# Stress and thickness change of a clamped crystallising film

## Setting and result

A GeTe film lies on a thick silica substrate. It is deposited amorphous and then crystallises completely. The model replaces the pair by an isotropic elastic film on a rigid substrate.

**Conventions**

- $x,y$ lie in the film plane and $z$ along its normal. The interface is at $z=0$ and the top surface is free.
- $v=(V_c-V_a)/V_a$ is the relative volume change of a piece that crystallises free of load. Densification means $v<0$.
- Strains are referred to the amorphous film, of thickness $h$. Tensile stress is positive.
- $E$ and $\nu$ are Young's modulus and Poisson's ratio of the crystallised film, with $E>0$ and $-1<\nu<1/2$.
- $\sigma=\sigma_x=\sigma_y$ is the biaxial stress, and $e=\Delta h/h$ is the thickness strain.

**Common premises**

- $|v|\ll1$; all results are of first order in $v$.
- The free transformation strain is the same in all directions.
- The amorphous film is stress-free, and both states are compared at one temperature.
- The film adheres and its in-plane size is fixed by the substrate.
- There is no plastic or viscous relaxation.
- The film is laterally unbounded and its strain is uniform.

**Result**

$$\boxed{\;\sigma=-\frac{E\,v}{3(1-\nu)},\qquad e=\frac{v\,(1+\nu)}{3(1-\nu)}\;}$$

A film that densifies ends up thinner and in tension.

## Route 1: detach, crystallise, stretch back

The method is force balance with Hooke's law, applied to a sequence of imagined steps.

**Step 1. Detach and crystallise.** A section of film is lifted off and crystallises without load. Each edge grows by the factor $(1+v)^{1/3}$. To first order the linear strain is

$$\epsilon_x=\epsilon_y=\epsilon_z=\frac v3 .$$

The section is stress-free, but for $v\neq0$ it no longer fits its old place on the substrate.

**Step 2. Restore the in-plane size.** Equal stresses $\sigma$ are applied to the side faces, and nothing is applied to the top and bottom. They must produce an elastic in-plane strain that cancels the free strain:

$$\epsilon_x^{\rm el}=\epsilon_y^{\rm el}=-\frac v3 .$$

Hooke's law for an isotropic solid reads

$$\epsilon_x^{\rm el}=\frac{\sigma_x-\nu(\sigma_y+\sigma_z)}{E},$$

and cyclically for $y$ and $z$. With $\sigma_x=\sigma_y=\sigma$ and $\sigma_z=0$,

$$\frac{(1-\nu)\,\sigma}{E}=-\frac v3
\quad\Longrightarrow\quad
\sigma=-\frac{E\,v}{3(1-\nu)} .$$

**Step 3. Find the elastic thickness strain.** The same law for $z$ gives

$$\epsilon_z^{\rm el}=-\frac{2\nu\sigma}{E}=\frac{2\nu\,v}{3(1-\nu)} .$$

For $0<\nu<1/2$ this has the sign of $v$. When the film densifies, the in-plane stretch thins it further.

**Step 4. Add the strains.** To first order, free and elastic strain add:

$$e=\frac v3+\frac{2\nu v}{3(1-\nu)}
=\frac v3\,\frac{(1-\nu)+2\nu}{1-\nu}
=\frac{v(1+\nu)}{3(1-\nu)} .$$

Step 4 is plotted here against $\nu$, with each strain divided by $v$, so that the curves hold for any small $v\neq0$ and any $E$. The free part stays at 1/3 while the elastic part grows from zero and equals it at $\nu=1/3$. Their sum $e/v$ rises from 1/3 at $\nu=0$ towards 1 at $\nu=1/2$.

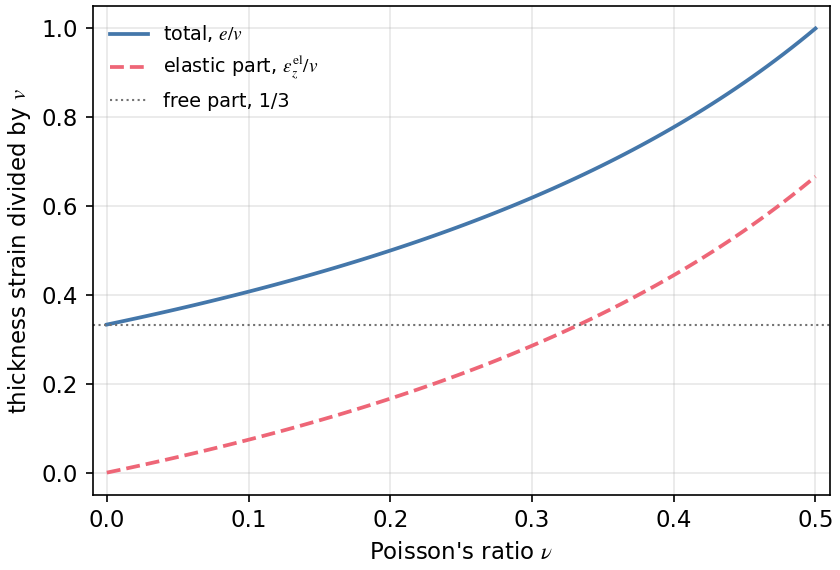

**Step 5. Reattach.** The section has its original in-plane size, so it fits the substrate. Its displacement relative to the amorphous state is

$$u_x=u_y=0,\qquad u_z=e\,z,$$

which vanishes at $z=0$, as a rigid substrate demands. The stress is uniform, so internal forces balance. The top surface carries no traction because $\sigma_z=0$ and the shear stresses vanish. Neighbouring sections supply the side forces of step 2. All conditions are met, and reattachment changes nothing.

## Route 2: minimise the stored energy

The method starts from an energy density. The thickness strain follows from its minimum, and the stress from the work needed to move the clamp.

**Step 1. Energy of an isotropic solid.** Let $K$ be the bulk modulus and $G$ the shear modulus, both positive. The elastic energy per volume is

$$W=\frac K2\,\theta^2+G\sum_{ij}d_{ij}^2 ,$$

where $\theta$ is the trace of the elastic strain and $d_{ij}$ its traceless part. For an elastic strain with diagonal entries $(a,a,b)$ and no shear,

$$\theta=2a+b,\qquad \sum_{ij}d_{ij}^2=\frac23(b-a)^2 .$$

**Step 2. Energy of the film.** Let the clamp impose a total in-plane strain $p$, to be set to zero at the end, and let the total thickness strain be $e$. Subtracting the free strain gives $a=p-v/3$ and $b=e-v/3$, hence

$$W(p,e)=\frac K2(2p+e-v)^2+\frac{2G}{3}(e-p)^2 .$$

The free strain drops out of the second term because it is a pure volume change.

**Step 3. Minimise over the thickness.** At $p=0$ the clamp does no work, and the free surface carries no load. The chemical part of the energy is fixed once the film is crystalline. Equilibrium therefore minimises $W(0,e)$:

$$\frac{\partial W}{\partial e}=K(e-v)+\frac{4G}{3}e=0
\quad\Longrightarrow\quad
e=\frac{K}{M}\,v,\qquad M=K+\frac{4G}{3}.$$

The second derivative is $M>0$, so this is a minimum.

**Step 4. Move the clamp.** A small change $dp$ in both in-plane directions does the work $2\sigma\,dp$ per volume. Thus

$$2\sigma=\frac{\partial W}{\partial p}\bigg|_{p=0}=2(e-v)K-\frac{4G}{3}e .$$

Step 3 gives $-\tfrac{4G}{3}e=K(e-v)$, so

$$\sigma=\frac32(e-v)K=-\frac{2GK}{M}\,v .$$

**Step 5. Express $K$ and $G$ by $E$ and $\nu$.** Consider a bar with axial strain $s$ and lateral strain $t$, pulled along its axis. Its energy is

$$U=\frac K2(s+2t)^2+\frac{2G}{3}(s-t)^2 .$$

The sides are free, so $\partial U/\partial t=0$. By definition of the two constants, $t=-\nu s$ and $\partial U/\partial s=Es$. These conditions read

$$K(1-2\nu)=\frac{2G}{3}(1+\nu),\qquad
K(1-2\nu)+\frac{4G}{3}(1+\nu)=E .$$

Inserting the first into the second gives $3(1-2\nu)K=E$, and therefore

$$K=\frac{E}{3(1-2\nu)},\qquad G=\frac{E}{2(1+\nu)} .$$

**Step 6. Insert.** The modulus $M$ becomes

$$M=\frac E3\,\frac{(1+\nu)+2(1-2\nu)}{(1-2\nu)(1+\nu)}
=\frac{E(1-\nu)}{(1-2\nu)(1+\nu)} ,$$

so that

$$\frac KM=\frac{1+\nu}{3(1-\nu)} .$$

With $2G=E/(1+\nu)$,

$$e=\frac{v(1+\nu)}{3(1-\nu)},\qquad
\sigma=-\frac{E}{1+\nu}\,\frac{1+\nu}{3(1-\nu)}\,v=-\frac{E\,v}{3(1-\nu)} .$$

**Energy check between the routes.** Inserting $e=Kv/M$ into $W(0,e)$ gives the stored energy density

$$W_{\min}=\frac{2GK}{3M}v^2=\frac{E\,v^2}{9(1-\nu)} .$$

In route 1 the side forces do the work

$$\int_0^{-v/3}2\,\frac{E}{1-\nu}\,\epsilon\,d\epsilon=\frac{E\,v^2}{9(1-\nu)} ,$$

which is the same energy.

## Consequences

**Volume change of the clamped film.** The area is fixed, so the total volume strain equals $e$. Its ratio to the free value is

$$r=\frac ev=\frac{1+\nu}{3(1-\nu)},\qquad 1-r=\frac{2(1-2\nu)}{3(1-\nu)} .$$

For $-1<\nu<1/2$ both expressions are positive, so $0<r<1$. A film that densifies is less dense when clamped than when free.

**Two limits.**

- $\nu=0$: $e=v/3$. The in-plane stretch does not affect the thickness.
- $\nu\to1/2$ at fixed $E$: $e\to v$. The bulk modulus diverges, so the full free volume change must appear, and the thickness is its sole outlet.

**Stress from a thickness reading.** Dividing the two results eliminates $v$:

$$\sigma=-\frac{E}{1+\nu}\,e=-2G\,e,\qquad v=\frac{3(1-\nu)}{1+\nu}\,e .$$

Given $e$, the stress requires the shear modulus alone.

## Numbers for a model film

The elastic constants and the free volume strain are assumed; the results belong to the model, not to GeTe. Take $E=$ 50 GPa (assumed), $\nu=$ 0.25 (assumed), $v=$ −3 % (assumed) and an amorphous thickness of 100 nm.

| Quantity | Value |
|---|---|
| Free linear strain $v/3$ | −1 % |
| Biaxial stress $\sigma$ | 0.667 GPa |
| Thickness strain $e$ | −1.67 % |
| Thickness change $h e$ | −1.67 nm |
| Ratio $r=e/v$ | 0.556 |
| Stored energy per area $hW_{\min}$ | 0.667 J/m² |

**Inverse problem.** A second film has the same elastic constants and the same initial thickness, but an unknown $v$. A made-up reading gives 98 nm after crystallisation.

- The thickness strain is $e=$ −2 %.
- The free volume strain is $v=e/r=$ −3.60 %.
- The stress is $\sigma=-Ee/(1+\nu)=$ 0.800 GPa.

Setting $v=e$ instead would multiply the inferred free volume strain by $r=$ 0.556. Used in the stress formula, that value would give 0.444 GPa, too small by the same factor.

## What each route assumes

Both routes use the common premises stated at the start. The elastic constants of the amorphous phase do not enter, because that phase starts without stress and the final film is fully crystalline.

**Route 1 assumes**

- a linear, isotropic relation between stress and elastic strain;
- $\sigma_z=0$, taken from the free top surface and force balance;
- additivity of free and elastic strain, which is the first-order premise.

It needs no energy function. The imagined detachment is a way to construct the final state, which step 5 then checks against the boundary conditions.

**Route 2 assumes**

- a quadratic, isotropic stored energy with $K>0$ and $G>0$;
- equilibrium at the energy minimum among uniform strains;
- a chemical energy independent of $p$ and $e$;
- the same additivity of strains, used to form the elastic strain in $W$.

It does not impose $\sigma_z=0$. Since $\partial W/\partial e=\sigma_z$, this condition comes out of the minimisation. Hooke's law for the separate stress components is not used either: $\sigma$ follows from the work of the clamp.